\section*{The energy of a gapless ring}

\textbf{Student.} I have ground-state energies of a spin-$\tfrac12$ Heisenberg ring for several lengths. Why should I extrapolate in $N^{-2}$, and what does a twisted boundary do?

\textbf{Lecturer.} Take $H=J\sum_j\mathbf S_j\cdot\mathbf S_{j+1}$ with $J>0$, $N$ even, spacing $a$ and $L=Na$. The twist is $S^+_{N+1}=e^{i\Theta}S^+_1$ with $|\Theta|<\pi$. At leading order in $1/L$ we shall show, for one harmonic mode,
\begin{equation}
E(L,\Theta)=\epsilon L-\frac{\pi c\hbar v}{6L}+\frac{\hbar vK\Theta^2}{2\pi L},\qquad c=1 .
\label{eq:law}
\end{equation}
Here $\epsilon$ is the bulk energy per length, $v$ the velocity, $K$ the Luttinger parameter and $c$ the central charge. Dividing by $N=L/a$ gives an error per site proportional to $N^{-2}$.

The low-energy Hamiltonian is
\begin{equation}
H=\frac{\hbar v}{2\pi}\int_0^L\!dx\left[K(\partial_x\vartheta)^2+\frac{1}{K}(\partial_x\varphi)^2\right],
\qquad [\varphi(x),\partial_{x'}\vartheta(x')]=i\pi\delta(x-x').
\label{eq:H}
\end{equation}
The convention is $S^+_j\sim(-1)^je^{i\vartheta}$, and the total $S^z$ is the integer $M=[\varphi(L)-\varphi(0)]/\pi$, up to the sign chosen for $\varphi$.

\subsection*{First derivation: count the modes}

\textbf{Lecturer.} The momentum conjugate to $\varphi$ is $\hbar\partial_x\vartheta/\pi$. Hamilton's equations give $\partial_t\varphi=vK\partial_x\vartheta$ and $\partial_t^2\varphi=v^2\partial_x^2\varphi$. Each $q=2\pi n/L$ with $n\neq0$ is therefore an oscillator of frequency $v|q|$. With a cutoff factor $e^{-\delta|q|}$ and $s=2\pi\delta/L$, the zero-point energy is
\begin{equation}
E_0=\frac{2\pi\hbar v}{L}\sum_{n=1}^{\infty}n\,e^{-sn}
=\frac{2\pi\hbar v}{L}\,\frac{e^{-s}}{(1-e^{-s})^2}
=\frac{2\pi\hbar v}{L}\left[\frac1{s^2}-\frac1{12}+O(s^2)\right].
\end{equation}

\textbf{Student.} Every term is positive. You can't call the answer negative.

\textbf{Lecturer.} The total is positive. Its first part is $\hbar vL/(2\pi\delta^2)$, proportional to $L$, so it belongs to $\epsilon L$. What remains is $-\pi\hbar v/(6L)$.

\textbf{Student.} Then the constant in the bracket might come from your exponential.

\textbf{Lecturer.} Replace it by a smooth, rapidly decaying $g(\delta|q|)$ with $g(0)=1$, and set $F(n)=n\,g(sn)$. The Euler--Maclaurin formula gives
\begin{equation}
\sum_{n=1}^\infty F(n)=\int_0^\infty F\,dn-\frac{F(0)}2-\frac{F'(0)}{12}+\dots,
\qquad F(0)=0,\quad F'(0)=1 .
\end{equation}
The integral scales as $s^{-2}$ and is again extensive in energy. The constant does not depend on $g$.

For the twist, write $\vartheta=\Theta x/L+\tilde\vartheta$ with $\tilde\vartheta$ periodic. The cross term integrates to zero, and the uniform gradient costs
\begin{equation}
\frac{\hbar vK}{2\pi}\,L\left(\frac{\Theta}{L}\right)^2=\frac{\hbar vK\Theta^2}{2\pi L}.
\end{equation}
Other windings replace $\Theta$ by $\Theta+2\pi m$ and lie higher when $|\Theta|<\pi$. With $M=0$, this completes Eq.~\eqref{eq:law}.

\textbf{Student.} What if the particles are electrons in a wire, with unscreened repulsion?

\textbf{Lecturer.} Then the velocity depends on $q$. Take spinless electrons of density $\rho$ and mass $m$, treated harmonically, with the periodic Coulomb sum. At small $q$ the interaction is $V_q=C\ln(1/|q|d)$, where $C>0$ sets its strength and the length $d$ absorbs the wire width and any constant stiffness. From $\omega_q^2=\rho q^2V_q/m$,
\begin{equation}
\omega_q=u|q|\sqrt{\ln\frac1{|q|d}},\qquad u=\sqrt{\frac{\rho C}{m}} .
\end{equation}
The difference between sum and integral is fixed by the behaviour at $q\to0$, since the spectrum is taken smooth elsewhere. With $\Lambda=\ln(L/2\pi d)$ the mode factor is $n\sqrt{\Lambda-\ln n}=\sqrt\Lambda\,[n-n\ln n/(2\Lambda)+\dots]$. The regulated sum of $n\ln n$, less its integral, tends to a number independent of $L$. Hence
\begin{equation}
E-\epsilon L=-\frac{\pi\hbar u}{6L}\sqrt\Lambda\left[1+O(\Lambda^{-1})\right].
\end{equation}
At fixed density the error per electron scales as $\sqrt{\ln N}/N^2$.

\subsection*{Second derivation: exchange space and imaginary time}

\textbf{Student.} I still distrust subtracting an infinite sum. Can you avoid it?

\textbf{Lecturer.} Yes, with thermodynamics. Return to the spin ring and eliminate $\varphi$ from Eq.~\eqref{eq:H}. In imaginary time $\tau$, with $y=v\tau$, the action is
\begin{equation}
\frac{S}{\hbar}=\frac{K}{2\pi}\int dx\,dy\left[(\partial_x\vartheta)^2+(\partial_y\vartheta)^2\right].
\end{equation}
The ring at inverse temperature $\beta$ is a torus with sides $L$ and $L'=\hbar v\beta$. The action is unchanged when $x$ and $y$ are exchanged. We may therefore read the torus as a ring of length $L'$ at inverse temperature $\beta'=L/(\hbar v)$.

As $\beta\to\infty$ the first reading gives $\ln Z\simeq-\beta E(L,\Theta)$. In the second reading, $L'\to\infty$ at fixed temperature. Its thermal oscillators contribute
\begin{equation}
\ln Z_{\rm osc}=-\frac{L'}{\pi}\int_0^\infty\!dq\,\ln\!\left(1-e^{-\beta'\hbar vq}\right)
=\frac{\pi L'}{6\beta'\hbar v}=\frac{\pi\hbar v\beta}{6L}.
\end{equation}
Comparing exponents gives $-\pi\hbar v/(6L)$. A local cutoff adds a term proportional to the area $LL'$, which is the bulk term $-\beta\epsilon L$.

\textbf{Student.} And a general $c$?

\textbf{Lecturer.} Define $c$ by the low-temperature entropy per length, $\pi ck_B^2T/(3\hbar v)$. Integrating it gives $\ln Z=\pi cL'/(6\beta'\hbar v)$ beyond the area term. If the torus partition function has the exchange symmetry, the energy is $-\pi c\hbar v/(6L)$. The integral above gives $c=1$ for our mode.

\textbf{Student.} The twist ran around space. Where is it now?

\textbf{Lecturer.} It runs around imaginary time. Since $M$ generates shifts of $\vartheta$, the trace acquires $e^{i\Theta M}$. A state of charge $M$ has $\partial_x\varphi=\pi M/L'$ and energy $\pi\hbar vM^2/(2KL')$. With $b=\pi\hbar v\beta'/(2KL')$, Poisson summation gives
\begin{equation}
\sum_{M=-\infty}^{\infty}e^{-bM^2+i\Theta M}
=\sqrt{\frac{\pi}{b}}\sum_{m=-\infty}^{\infty}e^{-(\Theta+2\pi m)^2/(4b)} .
\end{equation}
For $|\Theta|<\pi$ and $L'\to\infty$ the $m=0$ term dominates. Its exponent is
\begin{equation}
-\frac{\Theta^2}{4b}=-\frac{KL'\Theta^2}{2\pi\hbar v\beta'}=-\beta\,\frac{\hbar vK\Theta^2}{2\pi L}.
\end{equation}
The prefactor and the independent sum over windings of $\vartheta$ grow as powers of $L'$, so they do not change the energy. We recover Eq.~\eqref{eq:law}.

\subsection*{What each route assumes}

\textbf{Student.} Both start from the same liquid. What have I paid for each?

\textbf{Lecturer.} Both assume a gapless ring described by Eq.~\eqref{eq:H}, with irrelevant and marginal couplings set to zero, and both take $v$ and $K$ as inputs.
\begin{itemize}
\item The mode count assumes independent oscillators and a cutoff that is a smooth function of $q$. It needs no symmetry between space and time, so it also handles the Coulomb dispersion.
\item The exchange assumes a single velocity, a partition function symmetric under $x\leftrightarrow y$, and a cutoff that contributes an area term. It replaces the zero-point sum by a convergent thermal integral and admits general $c$.
\end{itemize}

\subsection*{Back to the spin ring}

\textbf{Student.} Give me $v$ and $K$ for my chain.

\textbf{Lecturer.} The des Cloizeaux--Pearson dispersion $\hbar\omega=(\pi J/2)|\sin ka|$ gives $\hbar v=\pi Ja/2$. In the harmonic theory the staggered transverse and longitudinal correlations decay as $r^{-\eta}$ and $r^{-1/\eta}$ with $\eta=\tfrac12K^{-1}$. Spin rotation symmetry makes the exponents equal, so $\eta=1$ and $K=1/2$. With Hulth\'en's bulk energy,
\begin{equation}
E=NJ\left(\tfrac14-\ln2\right)-\frac{\pi^2J}{12N}+\frac{J\Theta^2}{8N}.
\end{equation}

\textbf{Student.} Does a lattice agree?

\textbf{Lecturer.} Diagonalising the untwisted six-site Heisenberg ring puts its energy below the bulk term by 0.144 $J$; the law gives 0.137 $J$. For the twist, drop the $S^zS^z$ coupling. The Jordan--Wigner transformation then gives $N/2$ free fermions in a closed shell, with $K=1$ and $\hbar v=Ja$:
\begin{equation}
E_{XX}=-J\,\frac{\cos(\Theta/N)}{\sin(\pi/N)}
=-\frac{NJ}{\pi}-\frac{\pi J}{6N}+\frac{J\Theta^2}{2\pi N}+O(N^{-3}).
\end{equation}
Both coefficients agree with Eq.~\eqref{eq:law}.

The energy shift changes sign as the twist grows, from below the bulk value at $\Theta=0$ to above it near $|\Theta|=\pi$. The curves show $N(E_{XX}+NJ/\pi)/J$ for the ring without $S^zS^z$ coupling, exactly for $N=4$ and from the leading-order law, which in this scaling is the same for every $N$. Even with four sites the two stay close, the exact curve lying slightly lower at zero twist and slightly higher at the ends.

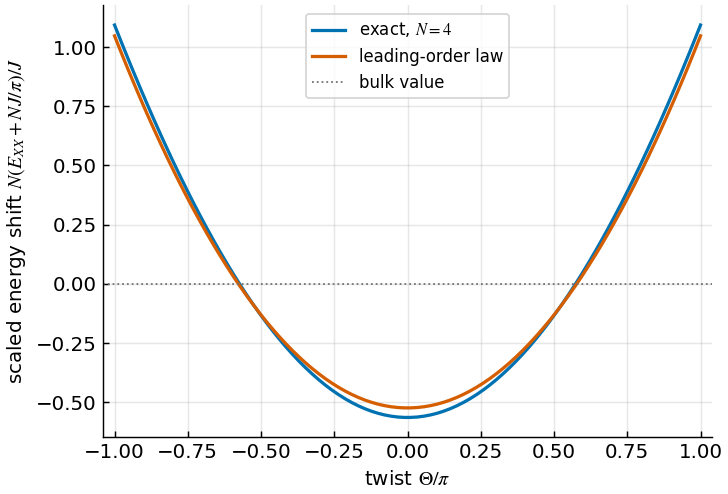

\textbf{Student.} Could I average over twists to remove the error?

\textbf{Lecturer.} A uniform average over $-\pi<\Theta<\pi$ has $\langle\Theta^2\rangle=\pi^2/3$, so
\begin{equation}
\langle E\rangle_\Theta-\epsilon L=-\frac{\pi\hbar v}{6L}(1-K).
\end{equation}
The leading error vanishes for $K=1$ and is halved for the Heisenberg ring. With an assumed $J=$ 200 meV and $N=$ 20, the model's untwisted energy per site lies 0.411 meV below the bulk value. A twist of $\pi/2$ raises it by 0.154 meV, while the full twist average leaves it 0.206 meV below the bulk value.